# Multilayer mirrors: the reflectance deficit with a weakly absorbing spacer

**Problem.** A periodic stack of absorber A and spacer B has period $d$ and absorber fraction $G=d_A/d$. Its reflectance is maximised first over the detuning from the Bragg condition and then over $G$. Show that for $g=\beta_B/\beta_A\to0$

$$G\simeq\left(\frac{3g}{\pi^2}\right)^{1/3},\qquad 1-R_{\max}\simeq\frac{2(3\pi g)^{1/3}}{\sqrt{1+f^2}},\qquad f=\frac{\delta_A-\delta_B}{\beta_A-\beta_B}.$$

Evaluate the result for a model stack of the tungsten/carbon kind at a wavelength of 0.154 nm.

## Premises and conventions

1. Fields vary as $e^{-i\omega t}$, and the refractive index of layer $j$ is $n_j=1-\delta_j+i\beta_j$. To first order in the small quantities $\delta_j,\beta_j$, the permittivity is $1+\chi_j$ with $\chi_j=-2\delta_j+2i\beta_j$.
2. $\beta_A>\beta_B>0$ and $0<G<1$. The difference $\delta_A-\delta_B$ is real and may have either sign.
3. The electric field is parallel to the layers (s polarisation). The grazing angle in vacuum is $\theta$, and $k=2\pi/\lambda$.
4. The interfaces are sharp and flat, and the stack fills the half-space on the side of increasing $z$.
5. The mirror works near its first Bragg order. With $q=\pi/d$, the quantities $k^2|\chi_0|/q^2$ and $k^2G|\chi_A-\chi_B|/q^2$ are small, where $\chi_0$ is the mean of $\chi$ over a period. The leading order in them is kept. This limit is taken first, at fixed ratios of the optical constants; the limit $g\to0$ at fixed $f$ follows.

Two abbreviations are used throughout:

$$\eta=\frac{\beta_B}{\beta_A-\beta_B}=\frac{g}{1-g},\qquad y=\frac{\sin\pi G}{\pi(G+\eta)}.$$

Since $0<\sin\pi G<\pi G$ and $\eta>0$, it follows that $0<y<1$.

## (a) Coupled-wave equations

The field is $E(z)$ times a factor $e^{ikx\cos\theta}$ along the surface, so the wave equation becomes

$$E''+k^2\left[\sin^2\theta+\chi(z)\right]E=0 .$$

Put $z=0$ at the centre of an A layer. Then $\chi(z)$ is even, and its Fourier series is $\chi(z)=\sum_m\chi_m e^{2imqz}$ with

$$\chi_0=\chi_B+G(\chi_A-\chi_B),$$

$$\chi_{\pm1}=\frac{\chi_A-\chi_B}{d}\int_{-Gd/2}^{Gd/2}\cos\frac{2\pi z}{d}\,dz=(\chi_A-\chi_B)\frac{\sin\pi G}{\pi}.$$

The constant part $\chi_B$ drops out of $\chi_{\pm1}$ because the cosine averages to zero over a period.

Write $E=F(z)e^{iqz}+B(z)e^{-iqz}$. Two groups of terms are of higher order under premise 5:

- **Other harmonics.** A wave $e^{inqz}$ with odd $|n|\ge3$ is driven by terms of order $k^2\chi_m$. Its own coefficient in the wave equation is close to $(1-n^2)q^2$, of magnitude at least $8q^2$. Its amplitude is therefore of order $k^2\chi_m/(8q^2)$, and $|\chi_m|\le G|\chi_A-\chi_B|$ for $m\neq0$.
- **Second derivatives.** The equations below make each derivative of $F$ or $B$ bring a factor of order $k^2\chi_{0,1}/(2q)$. Hence $F''$ is smaller than $2qF'$ by a factor of order $k^2\chi_{0,1}/(4q^2)$.

Collecting the coefficients of $e^{iqz}$ and $e^{-iqz}$ gives

$$2iqF'+2q(DF+KB)=0,\qquad -2iqB'+2q(DB+KF)=0,$$

$$D=\frac{k^2\sin^2\theta-q^2+k^2\chi_0}{2q},\qquad K=\frac{k^2\chi_1}{2q}.$$

Therefore

$$F'=i(DF+KB),\qquad B'=-i(KF+DB).\tag{1}$$

At the entrance face $E$ and $E'$ are continuous. The vacuum wave number $k\sin\theta$ equals $q$ to leading order, and $F',B'$ are small compared with $qF,qB$. The incident and reflected amplitudes therefore join $F$ and $B$ directly, and $R=|B/F|^2$.

## (b) The reflection amplitude

Let $F$ and $B$ vary as $e^{iSz}$, and let $r=B/F$. Equations (1) become

$$S=D+Kr,\qquad Sr=-(K+Dr).$$

Eliminating $r$ gives $S^2=D^2-K^2$. Eliminating $S$ instead gives $r^2+2(D/K)r+1=0$, that is,

$$r+\frac1r=-2u,\qquad u=\frac DK.\tag{2}$$

The two roots have product 1. The physical root belongs to the solution that decays into the stack, and the energy balance identifies it. From (1),

$$\frac{d}{dz}\left(|F|^2-|B|^2\right)=-2\left[\operatorname{Im}D\,(|F|^2+|B|^2)+2\operatorname{Im}K\,\operatorname{Re}(F^*B)\right].$$

The imaginary parts are

$$\operatorname{Im}D=\frac{k^2}{q}(\beta_A-\beta_B)(G+\eta),\qquad \operatorname{Im}K=\frac{k^2}{q}(\beta_A-\beta_B)\frac{\sin\pi G}{\pi}=y\operatorname{Im}D .$$

Since $2|\operatorname{Re}(F^*B)|\le|F|^2+|B|^2$ and $y<1$, the right-hand side is negative. The net flux $|F|^2-|B|^2$ thus falls strictly with depth. Three conclusions follow:

- $S$ is not real, because a real $S$ would make the flux constant. One of the two solutions $\pm S$ therefore decays.
- For the decaying solution the flux tends to zero from above. Hence $|F|^2>|B|^2$, and the physical root has $|r|<1$.
- Both amplitudes carry the same factor $e^{iSz}$, so $|r|$ does not depend on where in the period the stack begins.

## (c) Maximum over the detuning

The angle enters through the real part of $D$. Define the reduced detuning $x$ by

$$\sin^2\theta-\frac{q^2}{k^2}+\operatorname{Re}\chi_0=2(\beta_A-\beta_B)(G+\eta)\,x .\tag{3}$$

With $\chi_A-\chi_B=2(\beta_A-\beta_B)(i-f)$, the ratio in (2) is

$$u=\frac{x+i}{y\,(i-f)} .$$

Let $u=u_1+iu_2$. Multiplying by $i-f$ and taking the imaginary part removes $x$:

$$u_1-fu_2=\frac1y.\tag{4}$$

As $x$ runs over the real numbers, $u$ runs over this whole straight line. Now write $r=\rho e^{i\varphi}$ with $0<\rho<1$, and set

$$a=\frac12\left(\frac1\rho+\rho\right),\qquad b=\frac12\left(\frac1\rho-\rho\right),\qquad a^2-b^2=1 .$$

Equation (2) gives $u_1=-a\cos\varphi$ and $u_2=b\sin\varphi$. Insert these in (4) and apply the Cauchy–Schwarz inequality:

$$\frac1y=-a\cos\varphi-fb\sin\varphi\le\sqrt{a^2+f^2b^2}=\sqrt{1+(1+f^2)b^2}.$$

Hence

$$b^2\ge\frac{1/y^2-1}{1+f^2}.\tag{5}$$

Because $b$ decreases as $\rho$ grows, the smallest $b$ gives the largest reflectance. Equality in (5) holds when $\cos\varphi=-ya$ and $\sin\varphi=-yfb$. Then $u_1=ya^2$ and $u_2=-yfb^2$, and the real part of $y(i-f)u=x+i$ gives

$$x=y(-fu_1-u_2)=-fy^2(a^2-b^2)=-fy^2.\tag{6}$$

This detuning is real, so the bound is attained. Let

$$w=\frac ba=\frac{1-\rho^2}{1+\rho^2}.$$

From (5) with equality and $a^2=1+b^2$,

$$w=\sqrt{\frac{1-y^2}{1+f^2y^2}},\qquad R=\rho^2=\frac{1-w}{1+w}.\tag{7}$$

## (d) Maximum over the absorber fraction

At fixed optical constants, $G$ enters (7) through $y$. As $y$ rises, the numerator of $w^2$ falls and its denominator does not fall. So $w$ decreases and $R$ increases, and the best $G$ is the one that maximises $y$. Differentiation gives

$$\frac{dy}{dG}=\frac{N(G)}{\pi(G+\eta)^2},\qquad N(G)=\pi(G+\eta)\cos\pi G-\sin\pi G .$$

The function $N$ has the properties

$$N(0)=\pi\eta>0,\qquad N(1/2)=-1<0,\qquad N'(G)=-\pi^2(G+\eta)\sin\pi G<0\quad(0<G<1).$$

It therefore has a single zero in $(0,1)$, which lies below $1/2$. There $y$ changes from rising to falling, so the zero is the maximum. With $s=\pi G$ the condition $N=0$ reads

$$\tan s-s=\pi\eta,\qquad 0<s<\frac\pi2.\tag{8}$$

At this point $\pi(G+\eta)=\tan s$, so $y=\sin s/\tan s=\cos s$. Equation (7) becomes

$$w=\frac{\sin s}{\sqrt{1+f^2\cos^2s}},\qquad 1-R_{\max}=\frac{2w}{1+w}.\tag{9}$$

## (e) Weakly absorbing spacer

On $0<s<\pi/2$ every term of the power series of $\tan s$ is positive, so $\tan s-s\ge s^3/3$. Equation (8) then gives $s\le(3\pi\eta)^{1/3}$, and $s\to0$ as $g\to0$. The series may therefore be used in (8):

$$\frac{s^3}{3}\left(1+\frac{2s^2}{5}+O(s^4)\right)=\pi\eta .$$

The linear terms have cancelled, which is the origin of the cube root. Let $t=(3\pi g)^{1/3}$. Since $\eta=g/(1-g)=g\,(1+O(g))$ and $g=t^3/(3\pi)$, replacing $\eta$ by $g$ changes the cube root by a relative amount $O(t^3)$. Solving for $s$ gives

$$s=t+O(t^3).$$

Division by $\pi$ yields the first result:

$$\boxed{G=\frac s\pi\simeq\frac{(3\pi g)^{1/3}}{\pi}=\left(\frac{3g}{\pi^2}\right)^{1/3}}$$

For the reflectance, note that

$$1+f^2\cos^2s=(1+f^2)\left(1-\frac{f^2}{1+f^2}\sin^2s\right),$$

where the factor $f^2/(1+f^2)$ is below 1. With $\sin s=s+O(s^3)$, equation (9) gives

$$w=\frac{t}{\sqrt{1+f^2}}+O(t^3).$$

Expanding $2w/(1+w)=2w-2w^2+O(w^3)$ then gives

$$1-R_{\max}=\frac{2t}{\sqrt{1+f^2}}-\frac{2t^2}{1+f^2}+O(t^3).\tag{10}$$

The leading term is the second result:

$$\boxed{1-R_{\max}\simeq\frac{2(3\pi g)^{1/3}}{\sqrt{1+f^2}}}$$

**Return on a better spacer.** Keep $\delta_A$, $\delta_B$ and $\beta_A$ fixed and lower $\beta_B$. Then $f=(\delta_A-\delta_B)/[\beta_A(1-g)]$ changes by a relative amount $O(g)$, so the leading deficit varies as $\beta_B^{1/3}$. Halving $\beta_B$ multiplies it by $2^{-1/3}$, or 0.794. Halving the deficit itself requires $\beta_B$ to fall by a factor of 8.

**Position of the standing wave.** In the limit $g\to0$ at fixed $f$, equality in (5) gives $y\to1$, $b\to0$ and $a\to1$. The phase conditions $\cos\varphi=-ya$ and $\sin\varphi=-yfb$ then give $r\to-1$. The field at the centre of an absorber layer is proportional to $1+r$ and tends to zero, so the thin absorber layers sit at the nodes.

## (f) Numerical illustration

The model stack has a heavy absorber in the role of tungsten and a light spacer in the role of carbon. The wavelength is 0.154 nm. The period and the four optical constants are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| period $d$ | 3 nm |
| $\delta_A$ | 4.5 × 10⁻⁵ |
| $\beta_A$ | 4 × 10⁻⁶ |
| $\delta_B$ | 7 × 10⁻⁶ |
| $\beta_B$ | 10⁻⁸ |

**Step 1: ratios.** The absorption ratio is $g$ = 0.00250, and the contrast ratio is $f$ = 9.52. For the unexpanded equations, $\eta$ = 0.002506.

**Step 2: absorber fraction.** The cube-root law gives $G$ = 0.0913. The numerical root of (8) is $s$ = 0.284, so $G$ = 0.0903. The corresponding absorber thickness $Gd$ is 0.271 nm in this continuum model.

**Step 3: reflectance deficit.** The three levels of evaluation are:

| Formula | $1-R_{\max}$ |
|---|---|
| cube-root law | 0.05987 |
| both terms of (10) | 0.05808 |
| equations (8) and (9), unexpanded | 0.05909 |

The unexpanded peak reflectance is $R_{\max}$ = 94.1 %. The cube-root law gives 94.0 %.

**Step 4: angle of the peak.** Let $\bar\delta=\delta_B+G(\delta_A-\delta_B)$, so that $\operatorname{Re}\chi_0=-2\bar\delta$. Equations (3) and (6) give

$$\sin^2\theta=\left(\frac{\lambda}{2d}\right)^2+2\bar\delta-2(\delta_A-\delta_B)(G+\eta)y^2 .$$

The peak lies at a grazing angle of 1.487 degrees.

**Step 5: check of premise 5.** Here $k^2|\chi_0|/q^2$ = 0.032 and $k^2G|\chi_A-\chi_B|/q^2$ = 0.010. Both are below 1/10.

**Step 6: a spacer with half the absorption.** Halve $\beta_B$, keep the other optical constants, and optimise $G$ again. Equations (8) and (9) then give a deficit of 0.04695, which is 0.795 times the earlier value. The cube-root law predicts the factor 0.794. Halving the spacer absorption thus raises the peak reflectance of the model by 1.21 percentage points.

The reflectance deficit $1-R_{\max}$ is plotted against $\beta_B$, with $G$ optimised at each point and $\beta_A$ = 4 × 10⁻⁶ and $\delta_B$ = 7 × 10⁻⁶ held fixed, for the model value $\delta_A$ = 4.5 × 10⁻⁵ and for $\delta_A=\delta_B$, where $f=0$. For the model value the cube-root law stays close to the unexpanded equations (8) and (9) over the whole range. Without the contrast in $\delta$ the deficit is much larger, and the law overestimates it increasingly as $\beta_B$ grows.

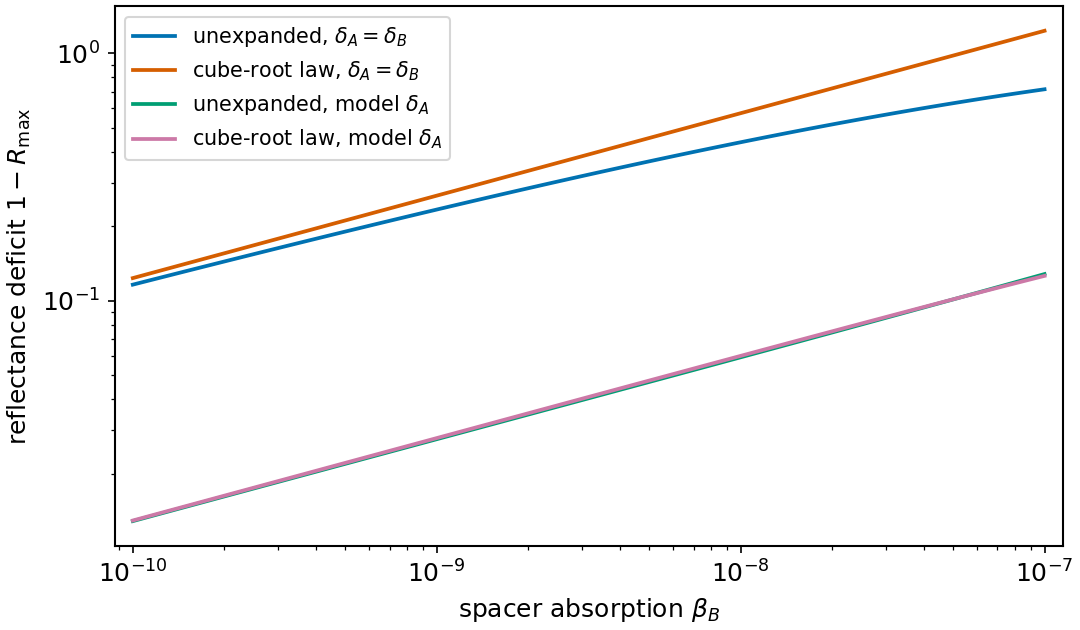

